## Burst generation: dropping local deposition

**Premises.** A convex sensitive volume $V$ with surface area $S$ lies in an unbounded uniform medium of $N$ target nuclei per unit volume. A uniform neutron flux $\phi(E)$ per unit energy produces recoils of energy $T$. The cell upsets when one recoil deposits more than $E_c$ in $V$. The rate is

$$R=N\int dE\,\phi(E)\int dT\,\frac{d\sigma}{dT}\,V_{\rm eff}(T),$$

where $V_{\rm eff}$ is the direction-averaged volume of birth points that cause an upset.

**Where the assumption enters.** Local deposition puts all of $T$ at the birth point. Then $V_{\rm eff}=V$ for $T>E_c$ and zero otherwise, giving the burst-generation rate

$$R_0=NV\int\phi(E)\,\sigma(E;T>E_c)\,dE .$$

**Finite tracks.** Instead, take isotropic, straight tracks of constant linear energy transfer (LET) $L$. The range is $r=T/L$. An upset needs more than $a=E_c/L$ of track inside $V$.

For each direction, cut $V$ into parallel chords of length $\ell$ and cross-section $dA$. With brackets for the direction average, define

$$K(s)=\Big\langle\int\max(\ell-s,0)\,dA\Big\rangle .$$

This is the volume of interior birth points whose path to the exit exceeds $s$, so $K(0)=V$. The mean projected area of chords longer than $s$ is $-K'(s)$. Cauchy's theorem for convex bodies gives $-K'(0)=S/4$. To first order in $s$,

$$K(s)\simeq V-\frac{Ss}{4}.$$

**Escaping energy.** A recoil born uniformly in $V$ is still inside after a path $s$ with probability $K(s)/V$. Each step $ds$ carries the fraction $ds/r$ of its energy. The mean escaping fraction is

$$f=1-\frac{1}{rV}\int_0^rK(s)\,ds\simeq\frac{rS}{8V},$$

to first order in $r$.

**Correction to the rate.** Let a chord occupy $[0,\ell]$ and a track $[x,x+r]$. Their overlap exceeds $a$ when $\ell>a$, $r>a$ and $a-r<x<\ell-a$. Of this interval of birth points, a length $\ell-a$ lies inside $V$ and $r-a$ outside. Summing over chords longer than $a$,

$$V_{\rm eff}=K(a)-(r-a)K'(a),\qquad r>a .$$

This is linear in $r$, so the spectrum enters through $\bar r$, the production-weighted mean range of recoils above $E_c$. To first order in $a$ and $\bar r$,

$$\frac{R}{R_0}\simeq1-\frac{aS}{4V}+\frac{(\bar r-a)S}{4V}=1+\frac{(\bar r-2a)S}{4V}.$$

The negative term is escape, set by the threshold length $a$. The positive term counts recoils entering from outside. At this order they cancel at $\bar r=2a$.

**Size: magnesium recoils in an SRAM cell.** Take a silicon cube of side $d$ = 1 µm and count the magnesium recoils of $^{28}\mathrm{Si}(n,\alpha)^{25}\mathrm{Mg}$, leaving out the alpha particles. The assumed model parameters are $L$ = 1 MeV/µm, $E_c$ = 0.05 MeV and a single recoil energy $T$ = 0.3 MeV. Then $r$ = 0.30 µm and $a$ = 0.050 µm.

For a unit direction vector $\mathbf u$ and $s\le d$, the birth points counted by $K$ fill a box of sides $d-s|u_i|$. The averages $\langle|u_x|\rangle=1/2$, $\langle|u_xu_y|\rangle=2/(3\pi)$ and $\langle|u_xu_yu_z|\rangle=1/(4\pi)$ give

$$K(s)=d^3-\frac32d^2s+\frac{2}{\pi}ds^2-\frac{s^3}{4\pi}.$$

| Quantity (%) | First order | Full cubic $K$ |
|---|---|---|
| Escaping energy fraction $f$ | 22.5 | 20.6 |
| Rate lost by escape, relative to $R_0$ | 7.5 | 7.3 |
| Rate gained by entry, relative to $R_0$ | 37.5 | 35.9 |
| Net change $R/R_0-1$ | 30.0 | 28.6 |

In this model, recoils born inside lose about a fifth of their energy to the surroundings. Entry nevertheless outweighs escape, and the upset rate is 1.29 times the local-deposition value.

The balance between escape and entry depends on the range $r=T/L$, as the plot of $R/R_0$ against recoil energy shows for $d$ = 1 µm, $L$ = 1 MeV/µm and $E_c$ = 0.05 MeV. Escape removes a constant 7.3% of $R_0$, while the gain by entry grows linearly from zero at threshold. Local deposition therefore overestimates the rate just above threshold and underestimates it beyond about $T$ = 0.10 MeV, where $r=2a$; the first-order line stays close to the full result throughout.

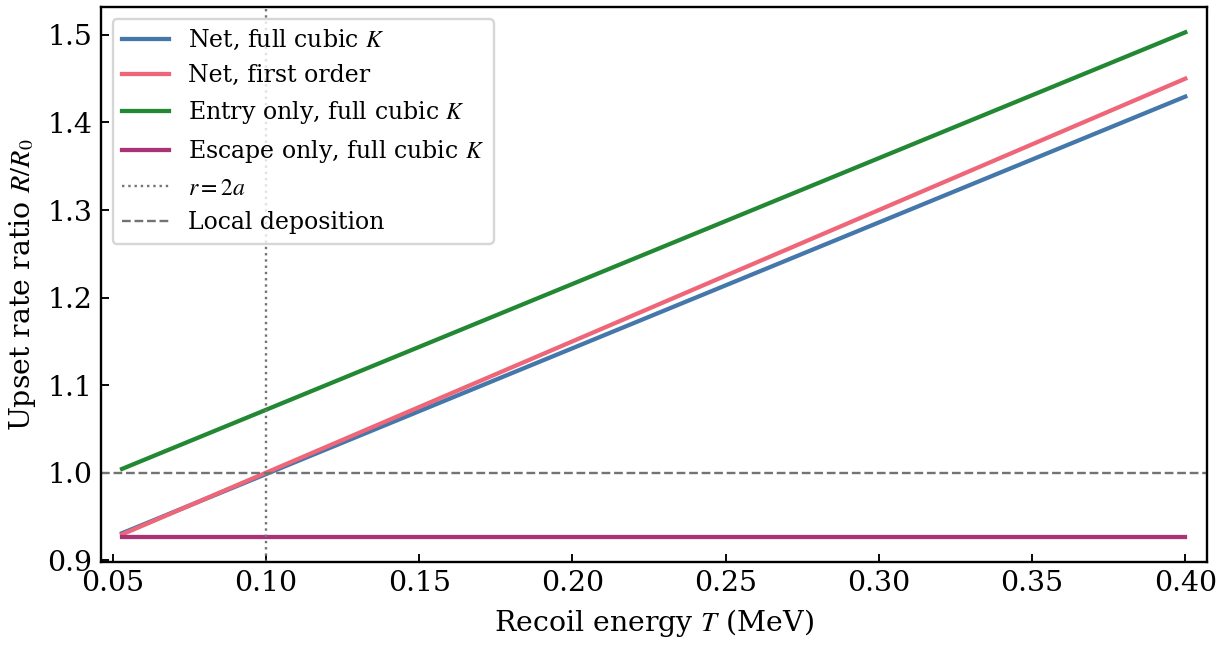

